\section*{Comments on the one-subband Schr\"odinger--Poisson problem}

\paragraph{Premises and claim.}
Electrons of areal density $N_s$ occupy the silicon half-space $z>0$ behind a hard wall at $z=0$. The effective-mass tensor is diagonal in axes that include the wall normal, so the normal motion separates from the in-plane motion. All electrons share one real, normalised ground-state envelope $\psi(z)$, whatever their spin, valley and in-plane momentum. There is no depletion charge. Image, exchange and correlation potentials are left out of the model. With $e>0$, normal mass $m$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the equations are
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi,\qquad \psi(0)=0,\qquad \int_0^\infty\psi^2\,dz=1,
\label{schr}
\end{equation}
\begin{equation}
V''=-\frac{e^2N_s}{\varepsilon}\,\psi^2,\qquad V(0)=0,\qquad V'(\infty)=0 .
\label{pois}
\end{equation}
Here $V$ is the potential energy of an electron, and the zero of energy is the conduction-band edge on the silicon side of the interface. A self-consistent ground state is taken to exist, with $E<V(\infty)$, so that $\psi$ and $\psi'$ decay exponentially. Define
\begin{equation}
T=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz,\qquad
\langle V\rangle=\int_0^\infty V\psi^2\,dz,\qquad
U=T+\tfrac12\langle V\rangle .
\end{equation}
The claim is that lengths scale as $N_s^{-1/3}$ and energies as $N_s^{2/3}$, and that
\begin{equation}
E=5T,\qquad \tfrac12\langle V\rangle=2T,\qquad U=3T .
\label{claim}
\end{equation}
$U$ is the Hartree energy per electron for the normal direction, that is, kinetic plus interaction energy. The interaction part alone is $2T$.

\paragraph{Comment 1: the potential is fixed by the density.}
Put $G=e^2N_s/\varepsilon$. Integrating \eqref{pois} inward from infinity, where $V'$ vanishes, gives
\begin{equation}
V'(z)=G\int_z^\infty\psi^2(z')\,dz' .
\label{slope}
\end{equation}
At the wall this is $V'(0)=G$. A second integration from $V(0)=0$ gives $V(z)=G\int_0^z ds\int_s^\infty\psi^2(z')\,dz'$. For fixed $z'$ the variable $s$ runs from $0$ to the smaller of $z$ and $z'$. Exchanging the order of integration therefore yields
\begin{equation}
V(z)=G\int_0^\infty\min(z,z')\,\psi^2(z')\,dz' .
\label{kernel}
\end{equation}
The kernel is symmetric in $z$ and $z'$. This symmetry is used in Comment 5.

\paragraph{Comment 2: all parameters can be scaled away.}
Choose a length $z_0$ and an energy $E_0$ by
\begin{equation}
z_0=\left(\frac{\hbar^2}{mG}\right)^{1/3}
=\left(\frac{\hbar^2\varepsilon}{m e^2N_s}\right)^{1/3},\qquad
E_0=Gz_0=\frac{\hbar^2}{mz_0^2}.
\label{units}
\end{equation}
The two forms of $E_0$ agree because $z_0^3=\hbar^2/(mG)$. Write $z=z_0x$, $\psi(z)=z_0^{-1/2}\varphi(x)$, $V=E_0w(x)$ and $E=E_0\lambda$. The factor $z_0^{-1/2}$ preserves the normalisation. Equations \eqref{schr} and \eqref{pois} become
\begin{equation}
-\tfrac12\varphi''+w\varphi=\lambda\varphi,\qquad w''=-\varphi^2,
\label{scaled}
\end{equation}
with $\varphi(0)=w(0)=0$ and $w'(\infty)=0$. No parameter remains. If \eqref{scaled} has one ground-state solution, its mean depth $\langle x\rangle$ and its eigenvalue $\lambda$ are pure numbers, and at fixed $m$ and $\varepsilon$
\begin{equation}
\langle z\rangle=z_0\langle x\rangle\propto N_s^{-1/3},\qquad
E=E_0\lambda\propto N_s\,N_s^{-1/3}=N_s^{2/3}.
\end{equation}

\paragraph{Comment 3: the self-consistent ground state is unique.}
The problem is nonlinear, so uniqueness needs a proof. For functions $f,g$ with finite $\int(1+x)|f|\,dx$ and $\int(1+x)|g|\,dx$, let
\begin{equation}
D(f,g)=\int_0^\infty\!\!\int_0^\infty\min(x,y)f(x)g(y)\,dx\,dy .
\end{equation}
Since $\min(x,y)$ is the length of the set of $s>0$ lying below both $x$ and $y$,
\begin{equation}
D(f,f)=\int_0^\infty\left(\int_s^\infty f(x)\,dx\right)^2ds\ \ge 0 ,
\label{positive}
\end{equation}
with equality when $f=0$ almost everywhere and in no other case. Let $\phi$ be any normalised trial function with $\phi(0)=0$, density $\rho=\phi^2$, finite mean depth and finite $K[\phi]=\frac12\int\phi'^2dx$. Its scaled Hartree energy is
\begin{equation}
\mathcal E[\phi]=K[\phi]+\tfrac12D(\rho,\rho).
\end{equation}
Take any comparison density $n$, with potential $w_n(x)=\int\min(x,y)n(y)\,dy$ and lowest eigenvalue $\lambda[w_n]$ of $-\frac12d^2/dx^2+w_n$ behind the wall. Expanding $D(\rho-n,\rho-n)\ge0$ gives $\frac12D(\rho,\rho)\ge D(\rho,n)-\frac12D(n,n)$. Because $D(\rho,n)=\int w_n\rho\,dx$, the Rayleigh--Ritz principle then gives
\begin{equation}
\mathcal E[\phi]\ \ge\ K[\phi]+\int_0^\infty w_n\rho\,dx-\tfrac12D(n,n)\ \ge\ \lambda[w_n]-\tfrac12D(n,n).
\label{lower}
\end{equation}
Now let $n=\varphi^2$ be the density of a self-consistent ground state. Then $\lambda=K[\varphi]+D(n,n)$, and the right-hand side of \eqref{lower} equals $\mathcal E[\varphi]$. Every self-consistent ground state therefore minimises $\mathcal E$. Two such states have equal $\mathcal E$, so the discarded term $D(\rho-n,\rho-n)$ must vanish between them, and by \eqref{positive} their densities coincide. Ground states have no node inside the half-line, so the envelopes coincide up to sign.

\paragraph{Comment 4: the wall does not spoil the virial theorem.}
The slope $\varphi'(0)$ is not zero, so the boundary term has to be inspected. Multiply the first equation of \eqref{scaled} by $x\varphi'$ and integrate. With $t=\frac12\int\varphi'^2dx=T/E_0$, the kinetic term is
\begin{equation}
-\tfrac12\int_0^\infty x\varphi'\varphi''\,dx
=-\tfrac14\Big[x\varphi'^2\Big]_0^\infty+\tfrac14\int_0^\infty\varphi'^2\,dx=\tfrac12t .
\end{equation}
The bracket vanishes at the wall because of its factor $x$, which is zero there since the origin was placed on the wall. It vanishes at infinity by exponential decay. In the other two terms $\varphi\varphi'=\frac12(\varphi^2)'$, and integration by parts gives
\begin{equation}
\int_0^\infty xw\varphi\varphi'\,dx=-\tfrac12\langle w\rangle-\tfrac12\langle xw'\rangle,\qquad
\lambda\int_0^\infty x\varphi\varphi'\,dx=-\tfrac12\lambda .
\end{equation}
Collecting the terms and multiplying by 2 gives $t-\langle w\rangle-\langle xw'\rangle=-\lambda$. Multiplying \eqref{scaled} by $\varphi$ instead and integrating gives $\lambda=t+\langle w\rangle$. Eliminating $\lambda$,
\begin{equation}
2t=\langle xw'\rangle .
\label{virial}
\end{equation}

\paragraph{Comment 5: self-consistency turns the virial into a ratio.}
In scaled form \eqref{slope} reads $w'(x)=\int_x^\infty\varphi^2(y)\,dy$. Hence
\begin{equation}
\langle xw'\rangle=\int_0^\infty dx\int_x^\infty dy\;x\,\varphi^2(x)\varphi^2(y).
\end{equation}
In this region $x<y$, so the factor $x$ is $\min(x,y)$. The integrand is then symmetric, and the region is one of two mirror halves of the quadrant. The integral is half of that over the whole quadrant, which by \eqref{kernel} is $\langle w\rangle$:
\begin{equation}
\langle xw'\rangle=\tfrac12\langle w\rangle .
\label{half}
\end{equation}
Equations \eqref{virial} and \eqref{half} give $\langle w\rangle=4t$. Therefore
\begin{equation}
\lambda=t+\langle w\rangle=5t,\qquad
\mathcal E=t+\tfrac12\langle w\rangle=3t .
\end{equation}
Multiplication by $E_0$ gives \eqref{claim}.

\paragraph{Comment 6: why the eigenvalue is not the energy per electron.}
The eigenvalue contains the full $\langle V\rangle$. Summing it over the electrons counts each pair twice, and the factor $\frac12$ in $U$ removes the double count. The field energy confirms this factor. The field strength in the silicon is $V'/e$, so its energy per area is
\begin{equation}
\frac{\varepsilon}{2e^2}\int_0^\infty V'^2\,dz
=\frac{N_sG}{2}\int_0^\infty\left(\int_z^\infty\psi^2dz'\right)^2dz
=\frac{N_s}{2}\langle V\rangle ,
\end{equation}
where the last step is \eqref{positive} in unscaled form. The field energy of the gate oxide lies outside $U$. The scaling law links the two energies: $N_sU\propto N_s^{5/3}$, so
\begin{equation}
\frac{d(N_sU)}{dN_s}=\tfrac53U=5T=E .
\end{equation}
The eigenvalue is thus the normal-direction energy needed per added electron, measured from the interface band edge.

\paragraph{Comment 7: the ratios turn energy bounds into eigenvalue bounds.}
Comment 3 bounds the minimum $\mathcal E$ from both sides, and $\lambda=\frac53\mathcal E$ carries the bounds over to the eigenvalue.

\emph{Upper bound.} Since $w$ is finite and $\varphi(0)=0$, equation \eqref{scaled} requires $\varphi''(0)=0$. A normalised trial function with this property is
\begin{equation}
\phi_\beta(x)=\sqrt{\frac{\beta}{14}}\left(y+\frac{y^2}{2}\right)e^{-y/2},\qquad y=\beta x .
\end{equation}
Its kinetic energy is $K=3\beta^2/56$. The fraction of its density beyond $y$ is
\begin{equation}
S(y)=\left(1+y+\frac{y^2}{2}+\frac{y^3}{7}+\frac{y^4}{56}\right)e^{-y},
\end{equation}
so \eqref{positive} gives $D(\rho,\rho)=d/\beta$ with $d=\int_0^\infty S^2dy=3.0863$. Minimising $3\beta^2/56+d/(2\beta)$ gives
\begin{equation}
\beta^3=\frac{14d}{3},\qquad \mathcal E_+=\frac{9\beta^2}{56}=0.9514.
\end{equation}

\emph{Lower bound.} In \eqref{lower} take $n=Wa^2e^{-ax}$, for which $w_n=W(1-e^{-ax})$. Let $q=6.3802$ be the first positive zero of the Bessel function $J_3$, and set $W=q^2a^2/8$. With $\eta=qe^{-ax/2}$, Bessel's equation gives
\begin{equation}
\frac{d^2}{dx^2}J_3(\eta)=\frac{a^2}{4}\left(9-\eta^2\right)J_3(\eta).
\end{equation}
Hence $J_3(\eta)$ solves the Schr\"odinger equation in $w_n$ with eigenvalue $W-9a^2/8$. It vanishes at the wall, decays at infinity and has no node between, so it is the ground state. By \eqref{positive}, $D(n,n)=\int w_n'^2dx=W^2a/2$, and \eqref{lower} becomes
\begin{equation}
\mathcal E\ \ge\ \frac{(q^2-9)a^2}{8}-\frac{q^4a^5}{256}.
\end{equation}
The right-hand side is largest at $a^3=64(q^2-9)/(5q^4)$, where it equals
\begin{equation}
\mathcal E_-=\frac{3(q^2-9)a^2}{40}=0.9309.
\end{equation}

\paragraph{Comment 8: an undoped Si(001) MOS layer.}
Let $N_s$ be 2 × 10¹¹ cm$^{-2}$. The static dielectric constant is 11.7, a compiled value (Ioffe Institute, 300 K), and the normal mass is an assumed 0.92 $m_e$. The energies below are therefore those of this model. The field at the wall is $G/e=3.09$ MV/m, and \eqref{units} gives
\begin{equation}
z_0=2.99\ \mathrm{nm},\qquad E_0=9.25\ \mathrm{meV}.
\end{equation}
Multiplying $\mathcal E_\pm$ by $E_0$ and applying the ratios $1:2:3:5$ gives the following bounds.

\begin{center}
\begin{tabular}{lcc}
Quantity & Lower bound (meV) & Upper bound (meV)\\ \hline
Normal kinetic energy $T$ & 2.871 & 2.935\\
Interaction energy $\frac12\langle V\rangle$ & 5.743 & 5.869\\
Hartree energy $U$ & 8.614 & 8.804\\
Eigenvalue $E$ & 14.36 & 14.67
\end{tabular}
\end{center}

The mean depth of the optimised trial density is $30z_0/(7\beta)=5.27$ nm. The subband bottom of the model lies between 14.36 and 14.67 meV above the interface band edge.

The areal density $N_s$ is varied in the plot of the four upper bounds, with the dielectric constant held at 11.7 and the normal mass at 0.92 $m_e$. All four energies rise as $N_s^{2/3}$, less than in proportion to the density, and keep the ratios $1:2:3:5$ throughout. The vertical line marks the density of the table.

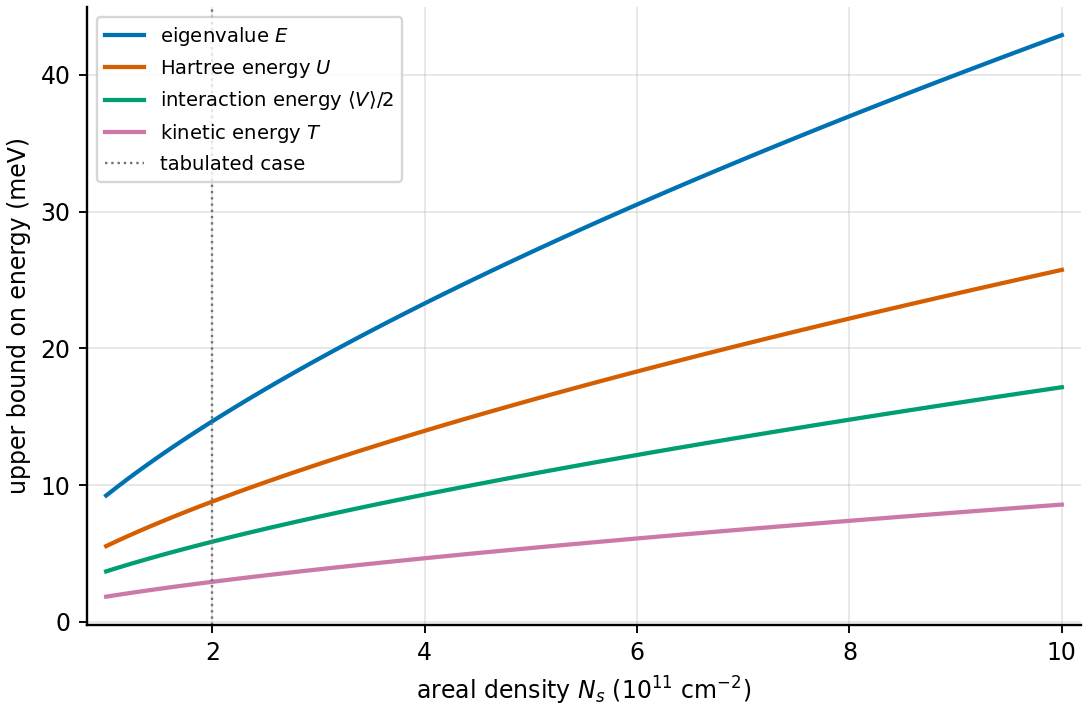

